# The fewest merged cuts on consecutive tracks

Dear colleague,

Four sparse routing tracks suffice to show when tracks can share a cut, and why merging neighbours until nothing more merges can miss the smallest number of cuts.

**Conventions.** The tracks run along $x$ and are numbered $1,2,\dots,n$ across the layout. The required wire on track $i$ arrives from the left and ends at $e_i$. A cut of width $w$ is centred at $x$, and the dummy line between $e_i$ and the left edge of the cut may be at most $L$ long. The allowed centres are therefore

$$a_i\le x\le b_i,\qquad a_i=e_i+\frac w2,\qquad b_i=a_i+L .$$

I make three premises:

- Each track takes one cut, and no other required wire lies within reach of that cut.
- A merged cut is straight, perpendicular to the tracks, and cuts every track between its ends. Its tracks therefore form a run of consecutive numbers.
- No spacing rule couples separate cuts.

The count $K$ is the smallest number of cuts, where an unmerged cut counts as a run of one track.

## The general statement

A centre $x$ serves a whole run if $a_i\le x$ and $x\le b_i$ for each of its tracks. These conditions combine into

$$\max_i a_i\le x\le\min_i b_i ,$$

so a common centre exists exactly when $\max a_i\le\min b_i$.

To build the runs, start at track 1 and add tracks while this condition holds. At the first track that breaks it, start a new run, and continue to track $n$.

This gives the fewest cuts. Let the runs start at tracks $f_1<f_2<\dots<f_K$. The tracks from $f_k$ through $f_{k+1}$ cannot share a cut, since otherwise run $k$ would have included $f_{k+1}$. Now take any other valid grouping. If one of its runs contained two of the starting tracks, it would contain two successive ones and every track between them, which is impossible. The $K$ starting tracks thus lie in $K$ different runs, and no grouping uses fewer than $K$ cuts.

## Four tracks in a staircase

Let the wire ends step by equal amounts, $e_i=(i-1)s$. The extension limit is $L=$ 200 nm. I assume a step $s=$ 150 nm and a cut width $w=$ 40 nm for the model. The windows are:

| Track | $a_i$ (nm) | $b_i$ (nm) |
|---|---|---|
| 1 | 20 | 220 |
| 2 | 170 | 370 |
| 3 | 320 | 520 |
| 4 | 470 | 670 |

For a run of $m$ tracks, $\max a_i-\min a_i=(m-1)s$, while $\min b_i=\min a_i+L$. The sharing condition becomes

$$(m-1)s\le L .$$

Here $s<L<2s$, so two neighbours can share a cut and three cannot. Of the eight ways to divide four ordered tracks into runs, five survive. Placing each cut at $x=\max a_i$ minimises its dummy extensions, because each extension $x-a_i$ grows with $x$. A pair then costs $s$ of dummy line and a single track costs nothing.

| Grouping | Cuts | Least total dummy line (nm) |
|---|---|---|
| 1, 2 / 3, 4 | 2 | 300 |
| 1, 2 / 3 / 4 | 3 | 150 |
| 1 / 2, 3 / 4 | 3 | 150 |
| 1 / 2 / 3, 4 | 3 | 150 |
| 1 / 2 / 3 / 4 | 4 | 0 |

The minimum is $K=2$, reached by one grouping. In this model each cut saved costs 150 nm of dummy line.

The general construction finds the same grouping. It joins tracks 1 and 2, stops because $a_3-b_1=2s-L=$ 100 nm is positive, and then joins tracks 3 and 4. The starting tracks are 1 and 3. They cannot belong to one run, which proves without any enumeration that one cut is not enough.

The first cut may be centred from 170 to 220 nm, and the second from 470 to 520 nm.

## Why four tracks are needed

Look at the grouping 1 / 2, 3 / 4. Neither single track can join the middle pair, because that would make a run of three. The grouping is stuck at three cuts although two suffice. Merging neighbours until nothing more merges is therefore not enough to guarantee the minimum, whereas extending the runs in order from the first track reaches it by the general statement.

With three tracks or fewer, a stuck grouping cannot miss the minimum:

- If all tracks can share one cut, so can every part of them, and any division into several runs can still be merged.
- If they cannot all share, at least two cuts are needed. A stuck grouping could exceed this minimum only with three single tracks. Being stuck then means that neither neighbouring pair can share, so three cuts are the minimum.

Four is thus the smallest number of tracks on which the order of extension changes the count.

## Closed form for any step

The longest run permitted by $(m-1)s\le L$, if enough tracks are present, has

$$m=\left\lfloor\frac Ls\right\rfloor+1$$

tracks. Extending each run fully uses $m$ tracks at a time, so

$$K=\left\lceil\frac nm\right\rceil .$$

For four tracks this gives

$$K=\begin{cases}1,& 0<s\le L/3,\\ 2,& L/3<s\le L,\\ 4,& s>L.\end{cases}$$

The thresholds are 66.7 nm and 200 nm. The value three does not occur: once one neighbouring pair can share, all pairs can, and two cuts suffice. Three further assumed steps, together with the one above, cover the cases:

| Step $s$ (nm) | Longest run $m$ | Fewest cuts $K$ |
|---|---|---|
| 60 | 4 | 1 |
| 80 | 3 | 2 |
| 150 | 2 | 2 |
| 250 | 1 | 4 |

## What placement error does to the count

Suppose each printed cut may be displaced by up to $\delta$ in either direction. Its drawn centre must then lie in $[a_i+\delta,\,b_i-\delta]$ for each track it serves. The sharing condition tightens to

$$\max_i a_i+2\delta\le\min_i b_i ,$$

and the staircase behaves as if $L$ were replaced by $L-2\delta$. At the original step of 150 nm, the pairs survive while

$$\delta\le\frac{L-s}{2}=\text{25 nm}.$$

For an assumed $\delta=$ 30 nm this bound is exceeded, although each single track still has an allowed centre. Both pairs fail together, and the minimum rises from two cuts to 4. For this model staircase with its step of 150 nm, the placement budget therefore decides whether merging halves the number of cuts or saves none.

The step $s$ is varied in the figure, which shows the fewest cuts $K$ for four tracks at $L=$ 200 nm, without placement error and with $\delta=$ 30 nm. The error moves both jumps to smaller steps, the upper one from 200 to 140 nm, so that the original step of 150 nm falls between the two positions of this jump.

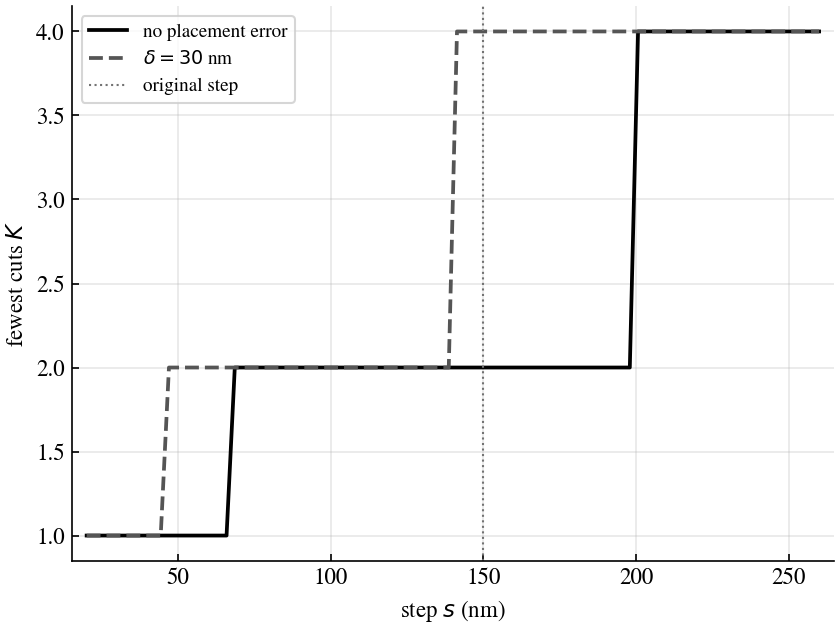

